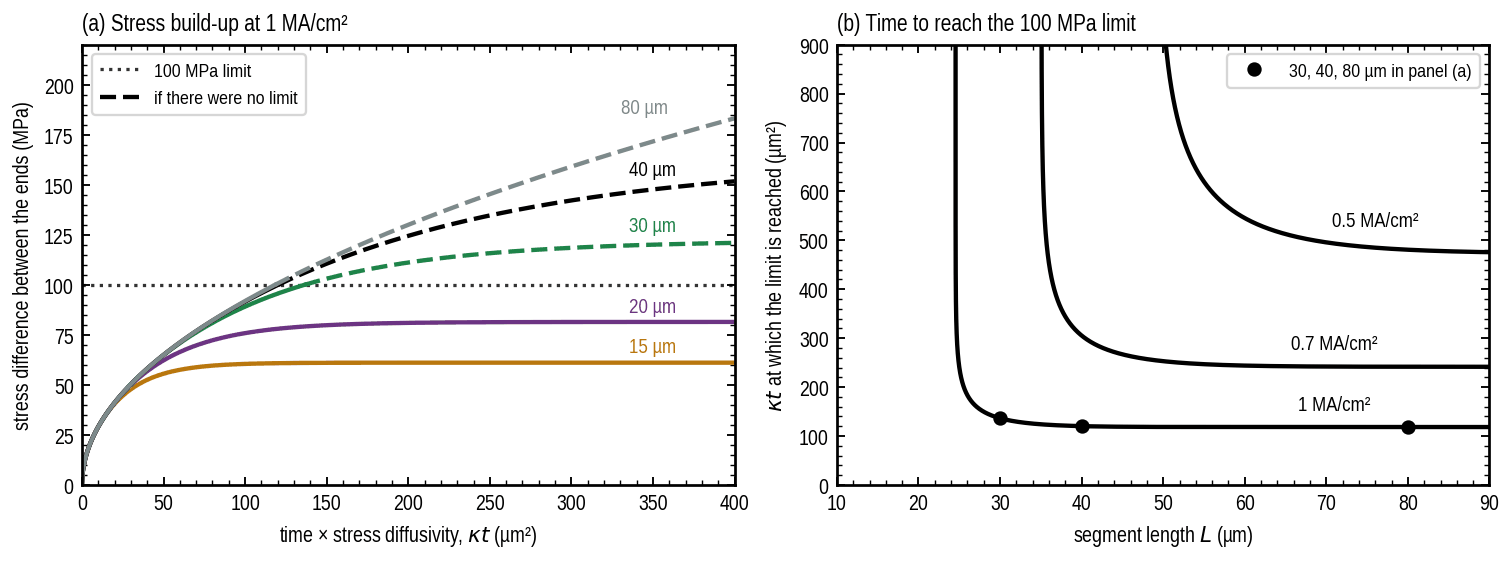

In a metal interconnect whose ends block atoms, the electron current drives metal towards the anode. The cathode end goes into tension and the anode end into compression, and the resulting stress gradient pushes atoms back. The figure shows this build-up, calculated from a one-dimensional transport model for a narrow copper line at about 105 °C. The line is initially unstressed, and the allowed stress difference between its ends is set at 100 MPa. Time is multiplied by the stress diffusivity $\kappa$, which measures how fast stress spreads along the line; converting to hours requires its value.

**Two regimes.** In panel (a) all segments start along one common curve, and the shortest leaves it first. Stress develops at the two ends, and until these disturbed regions meet, the build-up does not depend on the length $L$. A segment that reaches the dotted line while still on the common curve therefore gains almost no time from being shorter. This is the flat floor of each curve in panel (b). The steep left-hand branch marks the other regime: to its left, the forces balance before the limit is reached, and migration stops.

The two features respond differently to the current density $j$. The stress gradient at balance is proportional to $j$, so the threshold length varies as $1/j$. On the common curve the stress difference grows as $j\sqrt{\kappa t}$, so the time at the floor varies as $1/j^2$.

**Choosing a design.** Suppose a 60 µm connection is to carry 1 MA/cm². Panel (b) allows three changes to be compared at equal $\kappa$:

- *Two blocked segments of 30 µm.* The marked point at 30 µm lies only about 15% above the floor, a small return for an added barrier.
- *Half the current density, full length.* At 60 µm, the ratio of the 0.5 MA/cm² curve to the lowest one gives the gain in time. It exceeds the factor of four expected from the floors alone, because the upper curve is already rising towards its threshold.
- *Three blocked segments of 20 µm.* These lie to the left of the lowest curve's steep branch. The purple plateau in panel (a) shows the stress margin that remains.

For a limited service life, reducing the current density is thus more effective than halving the length. For permanent arrest, the segment must be shorter than the threshold length. With the threshold at 1 MA/cm² near 24.5 µm, an undivided 60 µm line would need

$$j<\frac{24.5}{60}\times 1\ \text{MA/cm}^2\approx0.41\ \text{MA/cm}^2 .$$

These values are not general design rules. The threshold length is inversely proportional to the effective charge of the migrating atoms, which is poorly known and taken here as $-1$. Real lines also usually carry tension from cooling after manufacture. If void formation at the cathode sets the limit, only the remaining tension margin counts, and the safe length is shorter.